# Resist drops in a partial edge field: what shortens the spreading time?

## The question

A partial edge field receives 300 equal resist drops on a square grid of pitch 200 µm. A rigid template presses them from thick discs to a layer of thickness $h_f=$ 40 nm. How does the spreading time respond to each of these changes, made one at a time from the same starting case?

- **A. Finer drops:** 600 drops share the same total resist volume.
- **B. Smaller field:** the wafer edge clips the field, leaving 200 drops of the original size and pitch.
- **C. More force:** the total external force is doubled.
- **D. Thinner target:** $h_f$ is lowered to 36 nm.

In A, C and D the field area is fixed. In A, B and D the external force is fixed.

The model resist has these assumed parameters: drop volume $v=$ 1000 µm³, viscosity $\mu=$ 0.005 Pa s, surface tension $\gamma=$ 0.03 N/m and $\cos\theta=$ 0.9 on both surfaces, where $\theta$ is the contact angle. The assumed total external force is $F=$ 5 N. All times and ratios below belong to this model.

## The law behind the answer

**Premises.** The resist is Newtonian, its volume is conserved, and its flow obeys lubrication theory without slip or inertia. The holder keeps the template parallel to the wafer, even though the field is partial. Each drop is a circular disc of radius $R$ and thickness $h$, surrounded by gas at uniform pressure. The drops stay separate until $h_f$. Evaporation, in-plane meniscus curvature and the surface-tension force along the drop perimeter are left out.

Let $w=-dh/dt>0$ be the closing speed. Relative to the gas, the pressure in one drop is

$$p(r)=\frac{3\mu w}{h^3}(R^2-r^2)-\frac{2\gamma\cos\theta}{h}.$$

The first term is viscous resistance. The second is the capillary pressure, which pulls the plates together. Integrating over the disc and using $v=\pi R^2h$ gives the balance for an external force $f$ per drop:

$$\frac{3\mu v^2w}{2\pi h^5}=f+\frac{2\gamma\cos\theta\,v}{h^2}.$$

Equal drops at the same $h$ and $w$ carry equal forces. With $N$ drops and total volume $V$, therefore, $v=V/N$ and $f=F/N$.

Now integrate $dt=-dh/w$ from a starting thickness $h_0$ to $h_f$, and take the limit $h_0/h_f\to\infty$. With external force alone,

$$T_F=\frac{3\mu V^2}{8\pi N F h_f^4}.$$

With capillary force alone,

$$T_c=\frac{3\mu V}{8\pi N\gamma\cos\theta\,h_f^2}.$$

Both times vary as $1/N$ **at fixed total volume**. When both forces act, define their ratio at the final thickness:

$$\beta=\frac{2\gamma\cos\theta\,V}{F h_f^2}.$$

With $u=h_f/h$, the time becomes

$$T=4T_F\int_0^1\frac{u^3}{1+\beta u^2}\,du
=T_F\,\frac{2[\beta-\ln(1+\beta)]}{\beta^2}.$$

Since $\beta$ does not contain $N$, the combined time also varies as $1/N$ when $V$, $F$ and $h_f$ are fixed.

## Predict first by reasoning

### A. Finer drops: shorter, by exactly one half

Each drop now has half the volume and receives half the external force. Its viscous resistance at a given $h$ and $w$ varies as $v^2$, so it falls to one quarter. Its capillary force varies as $v$ and falls to one half. Half the driving force against one quarter of the resistance doubles the closing speed at every thickness. The time halves, whatever the mix of external and capillary force.

### B. Smaller field: shorter, although there are fewer drops

It is tempting to apply $1/N$ and predict a longer time. But $V$ has fallen together with $N$, so the fixed-volume rule does not apply.

Each remaining drop has its original volume, resistance and capillary force. Its share of the external force rises by a factor of $3/2$. With external force alone, the time would fall to $2/3$. With capillary force alone, it would not change. With both, the factor must lie between $2/3$ and 1.

If the holder also reduced $F$ in proportion to $N$, the force per drop would stay fixed and so would the time.

### C. More force: shorter, but by less than one half

Doubling $F$ doubles the external part of the drive and leaves the capillary part unchanged. At each thickness, the closing speed rises by a factor between 1 and 2. The time factor therefore lies between $1/2$ and 1.

### D. Thinner target: longer

The template must travel farther, through a thinner and more resistant film. The thickness ratio is $10/9$. External force alone gives a factor of $(10/9)^4$, and capillary force alone gives $(10/9)^2$.

The combined result lies between these values. Lowering $h_f$ raises $\beta$, which reduces the integral and keeps the factor below $(10/9)^4$. To obtain the lower bound, write

$$T\propto\frac{1}{h_f^2}\int_0^1\frac{u^3}{h_f^2+\beta h_f^2u^2}\,du.$$

The product $\beta h_f^2$ is independent of $h_f$. The integral therefore grows as $h_f$ falls, and the factor exceeds $(10/9)^2$.

## Then calculate

For the starting case, the separate times are $T_F=$ 14.0 ms and $T_c=$ 13.8 ms. The force ratio is $\beta=$ 2.02, and the combined time is $T=$ 6.26 ms.

For each change, insert the new $V$, $N$, $F$ and $h_f$ into both $T_F$ and $\beta$. The table gives the new time divided by the starting time for the same type of drive.

| Change | External force alone | Capillary force alone | Both forces | New combined time (ms) |
|---|---:|---:|---:|---:|
| A. Finer drops | 1/2 | 1/2 | 1/2 | 3.13 |
| B. Smaller field | 2/3 | 1 | 0.810 | 5.07 |
| C. Double force | 1/2 | 1 | 0.682 | 4.27 |
| D. Thinner target | 1.52 | 1.23 | 1.36 | 8.51 |

For B, the calculation uses $V\to2V/3$ and $N\to2N/3$. Hence $T_F\to2T_F/3$ and $\beta\to2\beta/3$. The change in $\beta$ matters: it weakens the benefit that the external-force formula predicts on its own.

Only the curve for finer drops is flat; the other three move from near their capillary-force values at small $F$ towards their external-force values at large $F$. Each curve shows the new combined time divided by the starting time as the starting force $F$ varies, with the starting case otherwise fixed at 300 drops of 1000 µm³, $h_f=$ 40 nm and the same resist properties. The vertical line marks the force used in the table, $F=$ 5 N.

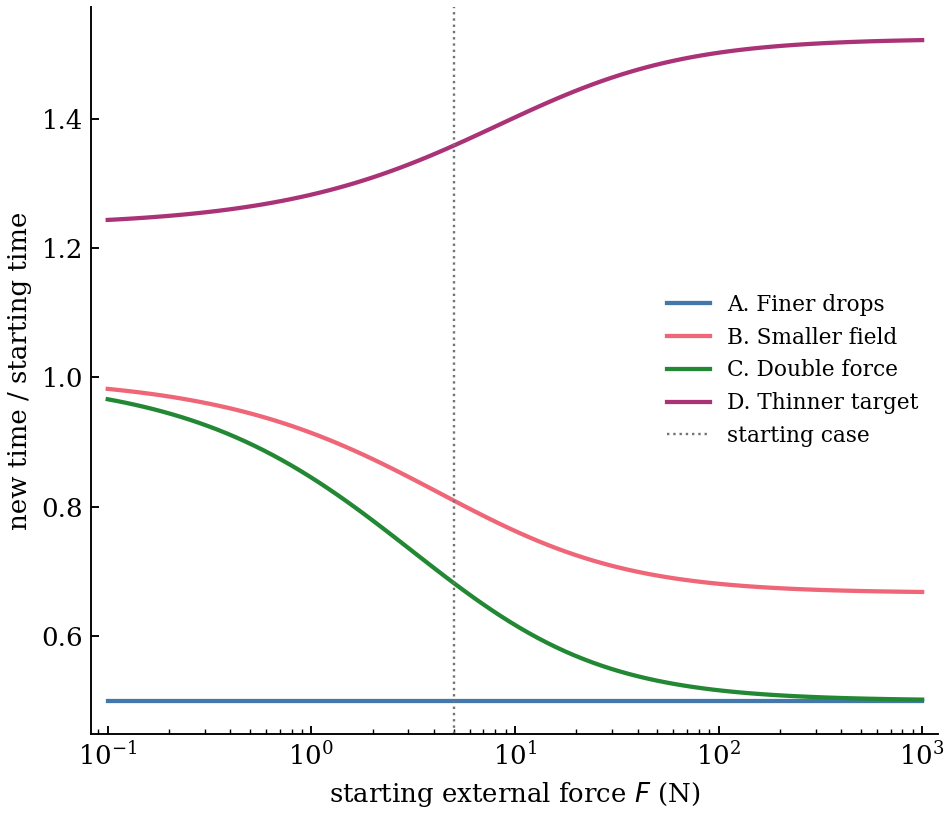

## Check that the drops are still separate

The radius at the end is $R_f=\sqrt{v/(\pi h_f)}$, and separation requires $R_f$ to be less than half the grid pitch. In the starting case, $R_f=$ 89.2 µm against a half-pitch of 100 µm. Cases B and C have the same radius and pitch.

In A, doubling the number of drops over the same area divides both the radius and the pitch by $\sqrt2$, so the drops remain separate. In D, the radius grows to 94.0 µm, still below the half-pitch. All four predictions therefore satisfy the separate-drop premise.

## The answer in one rule

Before using $1/N$, ask what happens to the total volume. Dividing a fixed volume into twice as many drops halves the time under either drive. Removing drops of fixed size at fixed total force shortens the combined time because each remaining drop receives more external force.